What limits the saturation current of a GaN cascode when the GaN die is made very large?

I am working on a problem about a normally-off cascode. A depletion-mode GaN transistor has its source connected to the drain of a silicon MOSFET. The GaN gate is connected to the source of the MOSFET, which is ground. The GaN drain is the drain terminal of the pair, and the silicon gate is the control terminal.

All device parameters are assumed values for a model system. The GaN die consists of N = 500 identical cells in parallel. Each cell has the threshold voltage V_th = −V_T, with V_T = |V_th| = 6 V, and the square-law coefficient k₁ = 0.1 A/V². In saturation the whole die carries

I = (k/2)(V_GS + V_T)², with k = N k₁.

The silicon transistor is switched on and acts as a resistance R = 0.02 Ω.

(a) Find the saturation current of the pair and the voltage across the silicon transistor.

(b) Find the drain voltage at which saturation begins, and the on-resistance of the pair.

(c) Find the current that is approached as the number of cells grows without bound. What is gained by doubling the number of cells, and what by halving R? How many cells are needed to reach the fraction 0.9 of the limiting current?

(d) Replace the resistance by a square-law MOSFET that has the same resistance R at small drain voltage and an assumed gate overdrive V_ov = 10 V. How much does the saturation current change?

My difficulty starts in (a). The die alone, with its gate tied to its source, would carry 900 A. With the silicon transistor included I get a quadratic equation with two positive solutions, 170 A and 530 A, and both are below that value. Which one is the current, and why does such a large die deliver so much less than it does alone?

Answer

The smaller solution is the current. The voltage across the silicon transistor lifts the GaN source above the grounded GaN gate, so the current produces a negative gate-source voltage that opposes it. This is source degeneration. It keeps the current below V_T/R for a die of any size, and your larger solution lies above that bound.

Premises and notation

Take a steady state at one fixed temperature, with k, V_T and R constant. No gate current flows. The cells share their gate, source and drain potentials, so their currents add and k = N k₁. There is no series resistance other than R, and the saturation current of the GaN die does not depend on its drain voltage.

Measure potentials from ground. Call the potential of the drain terminal V_D, with V_D ≥ 0, and that of the node between the two transistors V_S. The current I is counted positive from the drain terminal to ground. For the GaN die,

V_GS = −V_S and V_DS = V_D − V_S.

Define its gate overdrive as

u = V_GS + V_T = V_T − V_S.

The square-law model has three regions:

I = 0 for u ≤ 0 (cut-off),

I = k(u V_DS − V_DS²/2) for 0 ≤ V_DS ≤ u (below saturation),

I = (k/2)u² for V_DS ≥ u > 0 (saturation).

The same current passes through the silicon transistor. When that transistor is off it blocks the current, which makes the pair normally off. In parts (a) to (c) it is on and obeys V_S = IR.

(a) The saturation current

Putting V_S = IR into the saturation law gives

I = (k/2)(V_T − IR)², valid for IR < V_T.  (1)

The condition IR < V_T is the statement u > 0, and it has to be carried along with the equation. Multiply by 2 and expand the square:

kR² I² − 2(1 + kRV_T) I + kV_T² = 0.  (2)

Introduce the abbreviations

x = kRV_T and s = √(1 + 2x).

Both are pure numbers, because the unit of x is (A/V²)(V/A)(V) = 1. One quarter of the discriminant of (2) is (1 + x)² − x² = 1 + 2x = s², so the two solutions are

I₊ = (1 + x + s)/(kR²) and I₋ = (1 + x − s)/(kR²).

Their product is the constant term of (2) divided by the leading coefficient:

I₊ I₋ = (V_T/R)².

The solutions are positive and distinct, so one lies above V_T/R and the other below it. The larger one violates the condition in (1). With your data it would require the overdrive u = V_T − I₊R = −4.61 V. At a negative overdrive the die is cut off and carries no current. This solution belongs to the branch u < 0 of the parabola (k/2)u², which is no part of the transistor law.

The saturation current is therefore

I_sat = [1 + kRV_T − √(1 + 2kRV_T)]/(kR²).  (3)

The unit of kR² is (A/V²)(V²/A²) = A⁻¹, so (3) is a current. For the model device,

k = 500 × 0.1 A/V² = 50 A/V²,

x = 50 A/V² × 0.02 Ω × 6 V = 6,

s = √(1 + 2x) = 3.606,

kR² = 0.0200 A⁻¹,

I_sat = (7.000 − 3.606)/(0.0200 A⁻¹) = 169.7 A.

The voltage across the silicon transistor is

V_S = I_sat R = 3.394 V,

which leaves the GaN die the overdrive u = V_T − V_S = 2.606 V. Substituting this into the saturation law returns the same current:

(k/2)u² = 25 A/V² × (2.606 V)² = 169.7 A.

To compare the pair with the die alone, rewrite (3) in terms of s. From x = (s² − 1)/2 it follows that 1 + x − s = (s − 1)²/2. Also 1/(kR²) = (V_T/R)/x. Hence

I_sat = (V_T/R)(s − 1)/(s + 1) and u = 2V_T/(s + 1).  (4)

The die alone, at V_GS = 0, has the full overdrive V_T and carries I₀ = kV_T²/2 = 900 A. The current goes as the square of the overdrive, so

I_sat/I₀ = 4/(s + 1)² = 0.189.

This answers your second question: the silicon transistor takes up the fraction 0.566 of the available overdrive, and the die responds to the square of what is left. For R → 0 we have s → 1, and I_sat returns to I₀.

(b) Onset of saturation and on-resistance

The GaN die is saturated when V_DS ≥ u, that is, when

V_D − V_S ≥ V_T − V_S.

The node voltage cancels, and the condition becomes

V_D ≥ V_T = 6 V.

The knee of the output characteristic is thus independent of k and R, and (3) holds at and above it. In that range V_S stays at 3.39 V, and every further increase of V_D falls across the GaN die.

Below the knee, write w = V_T − V_D, so that V_DS = u − w. Then u V_DS − V_DS²/2 = (u² − w²)/2, and the current obeys

I = (k/2)[(V_T − IR)² − w²].

This is equation (2) with the constant term kV_T² replaced by k(V_T² − w²). One quarter of the discriminant becomes 1 + 2x + k²R²w². The larger solution again has IR > V_T, so for 0 ≤ V_D ≤ V_T

I = [1 + x − √(1 + 2x + k²R²(V_T − V_D)²)]/(kR²).  (5)

At V_D = V_T this joins (3) with zero slope. At V_D = V_T/2 it gives 115 A. At V_D = 0 the square root equals 1 + x, and the current vanishes.

Differentiating (5) at V_D = 0 gives dI/dV_D = kV_T/(1 + x). The on-resistance is the reciprocal of this slope:

R_on = R + 1/(kV_T) = 0.02 Ω + 0.00333 Ω = 0.0233 Ω.

The second term is the on-resistance of the GaN die alone. The parameter x = kRV_T is therefore the ratio of the silicon resistance to the GaN on-resistance. A die has a high k, in the sense that matters for the cascode, when this ratio is large.

(c) Enlarging the die

Let f = I_sat R/V_T be the current as a fraction of V_T/R. By (4),

f = (s − 1)/(s + 1) = 1 − 2/(s + 1).

This fraction rises with k and tends to 1 as k → ∞. The limiting current is

V_T/R = 6 V/(0.02 Ω) = 300 A.

In this limit the overdrive u = √(2I/k) that the die needs goes to zero. The node voltage then approaches V_T, and Ohm's law for the silicon transistor sets the current.

For large x the shortfall 1 − f = 2/(s + 1) behaves as √(2/x). Asymptotically, halving the shortfall therefore takes four times as many cells. At fixed R, formula (3) gives:

N = 500: x = 6, I_sat = 170 A, f = 0.566

N = 1000: x = 12, I_sat = 200 A, f = 0.667

N = 2000: x = 24, I_sat = 225 A, f = 0.750

N = 8000: x = 96, I_sat = 260 A, f = 0.866

Doubling the die raises the current by 17.8 %. Keeping the original die and halving R gives x = 3 and I_sat = 271 A, a larger gain of 59.6 %.

To find the die size for a prescribed f, put I = fV_T/R into (1). This gives f = (x/2)(1 − f)², or

x = 2f/(1 − f)², and N = x/(k₁RV_T).

For f = 0.9 we need x = 180, which means N = 15000 cells. That is 30 times the original die, for a current of 270 A.

The response to small changes of the parameters follows from the differential of (1):

dI = I dk/k + ku (dV_T − R dI − I dR).

From (4), kuR = 2x/(s + 1) = s − 1, and kuV_T/I = 2V_T/u = s + 1. Collect the terms in dI and divide by sI:

dI_sat/I_sat = (1/s) dk/k + [(s + 1)/s] dV_T/V_T − [(s − 1)/s] dR/R.  (6)

For the model device the three coefficients are 0.277 for k, 1.28 for V_T and −0.723 for R. A small relative change of R has a larger effect than the same relative change of k when s − 1 > 1, which is x > 3/2. The model device is in that range. As x → ∞ the coefficients tend to 0, 1 and −1, in agreement with I_sat → V_T/R.

(d) The silicon transistor as a square-law device

A square-law MOSFET with gate overdrive V_ov and small-voltage resistance R carries

I = (V_S/R)[1 − V_S/(2V_ov)] for 0 ≤ V_S ≤ V_ov.

Define y = V_S/V_T and ρ = V_T/V_ov, and take ρ ≤ 1. Here ρ = 0.600. A conducting GaN die requires V_S < V_T, so V_S is below V_ov and this form of the silicon law applies. The derivation of the knee in (b) made no use of the silicon law, so the GaN die still saturates at V_D = V_T.

Equate the silicon current to the GaN saturation current (k/2)V_T²(1 − y)² and multiply by R/V_T:

y(1 − ρy/2) = (x/2)(1 − y)²,

which rearranges to

(x + ρ)y² − 2(1 + x)y + x = 0.

The left side equals x > 0 at y = 0 and ρ − 2 < 0 at y = 1. The smaller root therefore lies between 0 and 1, and the larger one lies in the cut-off region. One quarter of the discriminant is (1 + x)² − x(x + ρ) = 1 + (2 − ρ)x. After rationalising the numerator, the smaller root is

y = x/[1 + x + √(1 + (2 − ρ)x)], with I_sat = (k/2)V_T²(1 − y)².  (7)

For ρ → 0 this becomes y = x/(1 + x + s) = (1 + x − s)/x, which reproduces (3). As ρ increases the square root decreases, so y rises and the current falls. Formula (3) is thus an upper bound on the current with a square-law silicon transistor of the same R, for 0 < ρ ≤ 1.

With the model data,

y = 0.5961, V_S = 3.576 V,

I_sat = 25 A/V² × (2.424 V)² = 147 A.

This is 13.5 % below the 170 A found with a constant resistance. For k → ∞, equation (7) gives y → 1, so the limiting current is the silicon current at V_S = V_T. It equals (V_T/R)(1 − ρ/2) = 210 A, compared with 300 A for the constant resistance.

How large must the die be before the silicon transistor alone sets the current? The plot shows I_sat from (3) and (7) against N, with V_T = 6 V, k₁ = 0.1 A/V², R = 0.02 Ω and V_ov = 10 V held fixed. The model die with 500 cells lies well below both limits, and the curves approach them slowly: with the constant resistance it takes 15000 cells to reach the fraction 0.9 of V_T/R.

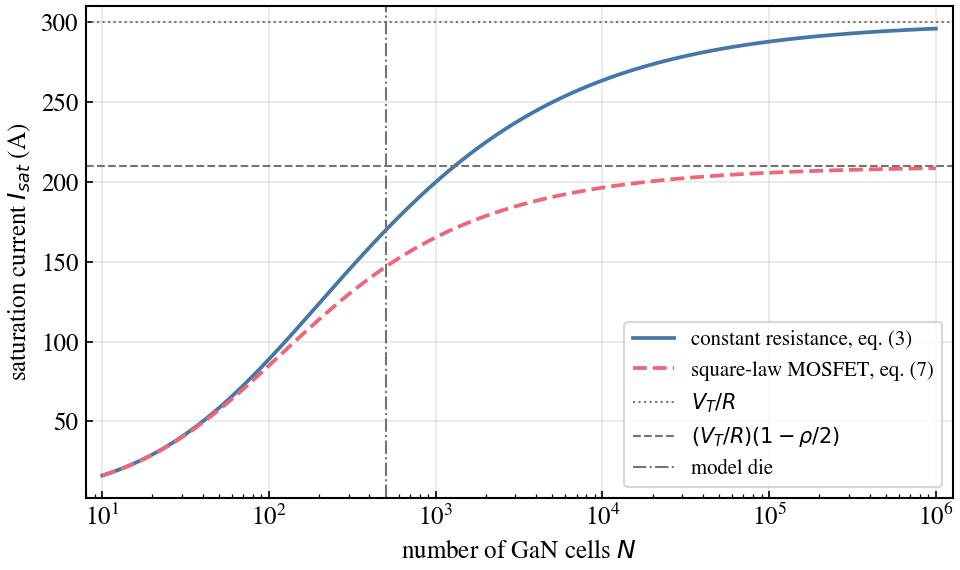

